# Gel dose of a cluster resist with $f$ condensable sites

In the model used here, a negative-tone cluster resist forms a gel when its clusters join into an infinite network. This page derives the dose at which that network appears, then evaluates it for a model zirconium-oxo carboxylate cluster exposed at 254 nm.

## Model and conventions

- A **cluster** is one metal-oxo core with $f$ equivalent sites. Each site starts with one carboxylate ligand.
- Exposure **activates** a site by removing its carboxylate. The probability that a site is activated is $a$.
- An activated site **condenses** with probability $c$, independently of the other sites and of the dose. Condensed sites are joined in pairs at random, and each pair is one bridge between two clusters.
- There are no loops of finite length: a path that leaves a cluster over one bridge does not return to it over another after a finite number of steps.
- An **aggregate** is a set of clusters connected by bridges. The film is taken as infinitely large, so an aggregate may be finite or infinite. An infinite aggregate is called the **gel**.
- The **dose** $D$ is the radiant energy per area that reaches a site. It is the same throughout the film.

The speed of light is written $c_0$, to keep it apart from the condensation probability $c$.

## Problem 1: From photons to activated sites

An intact site has absorption cross section $\sigma$ at vacuum wavelength $\lambda$. Photons are absorbed independently, $\sigma$ stays constant during exposure, and each absorbed photon activates an intact site with probability $\varphi$. Find $a(D)$.

### Solution

One photon carries the energy $hc_0/\lambda$, so a dose $D$ brings $D\lambda/(hc_0)$ photons per area. The number $n$ absorbed by one site follows a Poisson distribution with mean

$$\mu=\frac{\sigma\lambda D}{hc_0}.$$

The site remains intact if all $n$ absorbed photons fail to activate it, which has probability $(1-\varphi)^n$. Averaging over $n$ gives

$$1-a=\sum_{n=0}^{\infty}e^{-\mu}\frac{\mu^n}{n!}(1-\varphi)^n=e^{-\mu}e^{\mu(1-\varphi)}=e^{-\varphi\mu}.$$

Hence

$$a(D)=1-e^{-kD},\qquad k=\frac{\varphi\sigma\lambda}{hc_0}.$$

The constant $k$ has the unit of area per energy, and $1/k$ is the dose that leaves a fraction $1/e$ of the sites intact.

## Problem 2: What lies behind a bridge?

Let $p$ be the probability that a given site is condensed. Express $p$ through $a$ and $c$. Then follow a randomly chosen bridge into a cluster and find how many further bridges leave that cluster.

### Solution

A site must first be activated and then condense, so

$$p=ca=c\left(1-e^{-kD}\right).$$

The sites of a cluster are independent. A randomly chosen cluster therefore has $m$ condensed sites with the binomial probability

$$B_f(m)=\binom{f}{m}p^m(1-p)^{f-m},$$

whose mean is $fp$.

A cluster reached over a bridge is not a randomly chosen cluster. The bridge ends on a random condensed site, and a cluster with $m$ condensed sites offers $m$ such ends. It is thus reached with probability $mB_f(m)/(fp)$. Set $m=j+1$, where $j$ counts the further bridges. With $(j+1)\binom{f}{j+1}=f\binom{f-1}{j}$,

$$\frac{(j+1)B_f(j+1)}{fp}=\binom{f-1}{j}p^j(1-p)^{f-1-j}.$$

This is the binomial distribution for the $f-1$ remaining sites. The mean number of further bridges is

$$R=(f-1)p.$$

Subtracting the entry bridge from the mean of a random cluster would give $fp-1$ instead. That value is too small by $1-p$, because it ignores that well-connected clusters are reached more often.

## Problem 3: How large are the aggregates before gelation?

For $R<1$, find the mean number $W$ of clusters in the aggregate of a randomly chosen cluster. Also find the mean number $N$ of clusters per aggregate, with every aggregate counted once. Compare the two as $R\to1$ for $f\ge3$.

### Solution

Start from a random cluster. It has on average $fp$ direct neighbours. Each neighbour leads to $R$ further clusters on average, each of those to $R$ more, and so on. Because there are no loops, no cluster is counted twice:

$$W=1+fp\left(1+R+R^2+\dots\right)=1+\frac{fp}{1-(f-1)p}=\frac{1+p}{1-(f-1)p}.$$

For $N$, count bridges. Among $M$ clusters there are $Mfp$ condensed sites and hence $Mfp/2$ bridges. In a loop-free set of finite aggregates, each bridge lowers the number of aggregates by one. This leaves $M(1-fp/2)$ aggregates, and

$$N=\frac{1}{1-fp/2}.$$

As $R\to1$, $p$ tends to $1/(f-1)$. Then $W$ diverges, while

$$N\to\frac{2(f-1)}{f-2}$$

stays finite. The two means weight the aggregates differently: $W$ counts an aggregate once for each of its clusters, $N$ counts it once. The approach to gelation therefore shows in $W$, while $N$ gives no divergence to look for.

## Problem 4: When does an infinite network exist?

The divergence of $W$ suggests the threshold $R=1$. Prove that an infinite aggregate exists for $R>1$ and does not exist for $R\le1$, at any finite dose.

### Solution

Let $u$ be the probability that the part of the aggregate behind a bridge is finite. It is finite if each of the $f-1$ remaining sites is either uncondensed, with probability $1-p$, or condensed and followed by a finite part, with probability $pu$. Therefore

$$u=g(u),\qquad g(u)=(1-p+pu)^{f-1}.$$

Let $u_n$ be the probability that the branch ends within $n$ generations. Then $u_0=0$ and $u_{n+1}=g(u_n)$. Since $g$ is increasing, the $u_n$ rise towards the smallest solution in $[0,1]$, and this solution is $u$. The value $u=1$ solves the equation as well, so the question is whether a smaller solution exists.

Take $f\ge3$ and $p>0$. The function $g$ is strictly convex on $[0,1]$, with $g(1)=1$ and $g'(1)=(f-1)p=R$.

- **Case $R\le1$.** A strictly convex curve lies above its tangent, so for $u<1$ we have $g(u)>1-R(1-u)\ge u$. No solution below 1 exists, and every branch is finite with probability 1.
- **Case $R>1$.** Just below $u=1$ the curve satisfies $g(u)<u$, while $g(0)\ge0$. By continuity there is a solution with $u<1$. A branch is then infinite with probability $1-u>0$.

For $f=2$ the equation is linear: $u=1-p+pu$. At finite dose $a<1$, hence $p<1$ and $u=1$. For $f=1$ no site is left behind the bridge, and again $u=1$. In both cases $R<1$, in agreement with the criterion. For $p=0$ there are no bridges at all.

## Problem 5: The gel dose

Convert the criterion $R>1$ into a dose. State when no dose suffices, and find how the gel dose responds to $c$.

### Solution

Insert $p=c(1-e^{-kD})$ into $R>1$:

$$c(f-1)\left(1-e^{-kD}\right)>1.$$

The factor in brackets is smaller than 1 at every finite dose. If $c(f-1)\le1$, the inequality cannot be met, and no dose produces a gel.

If $c(f-1)>1$, rearrange:

$$e^{-kD}<1-\frac{1}{c(f-1)}=\frac{c(f-1)-1}{c(f-1)}.$$

Taking the logarithm and reversing the sign gives $D>D_g$ with

$$\boxed{D_g=\frac1k\ln\frac{c(f-1)}{c(f-1)-1}}$$

The gel appears as the dose passes $D_g$. At $D_g$ itself the fraction of activated sites is

$$a_g=\frac{1}{c(f-1)}.$$

The derivative with respect to $c$ is

$$\frac{\partial D_g}{\partial c}=-\frac{1}{kc\,[c(f-1)-1]}<0.$$

More complete condensation lowers the gel dose, and the response diverges as $c(f-1)\to1$ from above. The constant $k$ acts differently: it rescales $D_g$ but cannot decide whether a gel dose exists.

The relation can also be solved for $c$. To place the threshold at a chosen dose $D$, the condensation probability must be

$$c=\frac{1}{(f-1)(1-e^{-kD})}.$$

This can be realised if the right-hand side does not exceed 1.

## Problem 6: How fast does the gel grow?

Let $S$ be the fraction of clusters that belong to the gel. Find an equation for $S$ above $D_g$, and its leading behaviour just above $D_g$, for $f\ge3$ and $c(f-1)>1$.

### Solution

A random cluster is outside the gel if none of its $f$ sites leads to an infinite branch. Hence

$$S=1-(1-p+pu)^f,$$

where $u$ is the solution below 1 from Problem 4.

Set $\varepsilon=1-u$ and $\delta=R-1$. At $\delta=0$ the single solution is $u=1$, so $\varepsilon\to0$ as $\delta\to0$ from above. Expanding $1-\varepsilon=(1-p\varepsilon)^{f-1}$ to second order and dividing by $\varepsilon$ gives

$$\delta=\frac{(f-1)(f-2)}{2}p^2\varepsilon+O(\varepsilon^2).$$

To leading order $p=1/(f-1)$, so

$$\varepsilon\simeq\frac{2(f-1)}{f-2}\,\delta,\qquad S\simeq fp\varepsilon\simeq\frac{2f}{f-2}\,\delta.$$

It remains to express $\delta$ through the dose. At the threshold,

$$\frac{d\delta}{dD}=c(f-1)k\,e^{-kD_g}=k\,[c(f-1)-1].$$

Therefore, to first order in $D-D_g$,

$$S\simeq\frac{2f}{f-2}\,[c(f-1)-1]\,k(D-D_g).$$

The gel fraction starts from zero with a finite slope. A larger $c$ lowers the threshold and also steepens this initial rise.

## Problem 7: A zirconium-oxo carboxylate cluster at 254 nm

Consider a model zirconium-oxo carboxylate cluster with these assumed parameters:

| Quantity | Assumed value |
|---|---|
| Sites per cluster, $f$ | 12 |
| Condensation probability, $c$ | 0.25 |
| Cross section per site, $\sigma$ | 5 × 10⁻¹⁸ cm² |
| Activation probability per absorbed photon, $\varphi$ | 0.2 |

The wavelength is 254 nm.

1. Find $k$, the gel dose and the state of the film at the gel dose.
2. Find the gel fraction at 1.5 times the gel dose.
3. Compare further assumed condensation probabilities of 0.08, 0.5 and 1.
4. Find the $c$ that places the threshold at 200 mJ/cm².

### Solution

**Part 1.** The photon energy is $hc_0/\lambda$ = 4.88 eV. Problem 1 then gives $k$ = 1.28 cm²/J, or $1/k$ = 782 mJ/cm².

The gelation criterion compares $c(f-1)$ = 2.75 with 1. It is larger, so a gel dose exists:

$$D_g=\frac1k\ln\frac{c(f-1)}{c(f-1)-1}$$

Its value is **353 mJ/cm²**.

At this dose a fraction 0.364 of the sites is activated, and a fraction 0.0909 is condensed. A cluster then carries on average 1.09 condensed sites. The mean number of clusters per aggregate, counted as $N$ in Problem 3, has reached 2.20, while $W$ diverges.

**Part 2.** At 1.5 times the gel dose, the condensed fraction is $p$ = 0.123. The equation $u=(1-p+pu)^{f-1}$ has the solution $u$ = 0.490 below 1, and the gel fraction is $S$ = 0.540. If the developer removes all finite aggregates and leaves the gel, this is the fraction of clusters that stays on the wafer.

The first-order formula of Problem 6 gives 0.949 at the same dose, which is higher. The equation for $u$ is therefore the one to use here.

**Part 3.** The same $k$ and $f$ give the following thresholds.

| $c$ | $c(f-1)$ | Activated fraction at $D_g$ | $D_g$ in mJ/cm² |
|---|---|---|---|
| 0.08 | 0.880 | none | no gel |
| 0.25 | 2.75 | 0.364 | 353 |
| 0.5 | 5.50 | 0.182 | 157 |
| 1 | 11 | 0.0909 | 74.5 |

The first row has $c(f-1)<1$. Even as $D\to\infty$, where $p\to c$, the mean aggregate size $W$ approaches the finite value 9. More exposure cannot repair this film: the condensation probability must rise above $1/(f-1)$ = 0.0909.

The last row is the lowest gel dose that this model cluster can reach by changing $c$, because $D_g$ falls with $c$ and $c$ cannot exceed 1.

The comparison of condensation probabilities in Part 3 is extended here to the gel fraction $S$ from Problem 6, plotted against dose for the same four values of $c$, with $f$ = 12 and $k$ = 1.28 cm²/J held fixed. For the three larger values, $S$ is zero up to the gel dose and then rises, earlier and more steeply for larger $c$. For $c$ = 0.08 it stays at zero throughout.

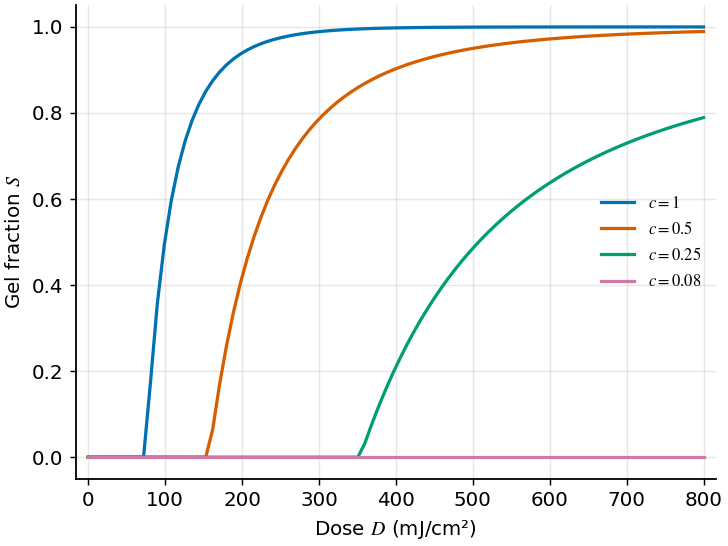

**Part 4.** At 200 mJ/cm² the activated fraction is 0.226. Placing the threshold there requires

$$c=\frac{1}{(f-1)(1-e^{-kD})},$$

which gives $c$ = 0.403. This is below 1, so the target is attainable within the model. Under the premise that a process step changes $c$ and leaves $k$ and $f$ unchanged, that step must raise $c$ from 0.25 to 0.403 to move the threshold from 353 to 200 mJ/cm².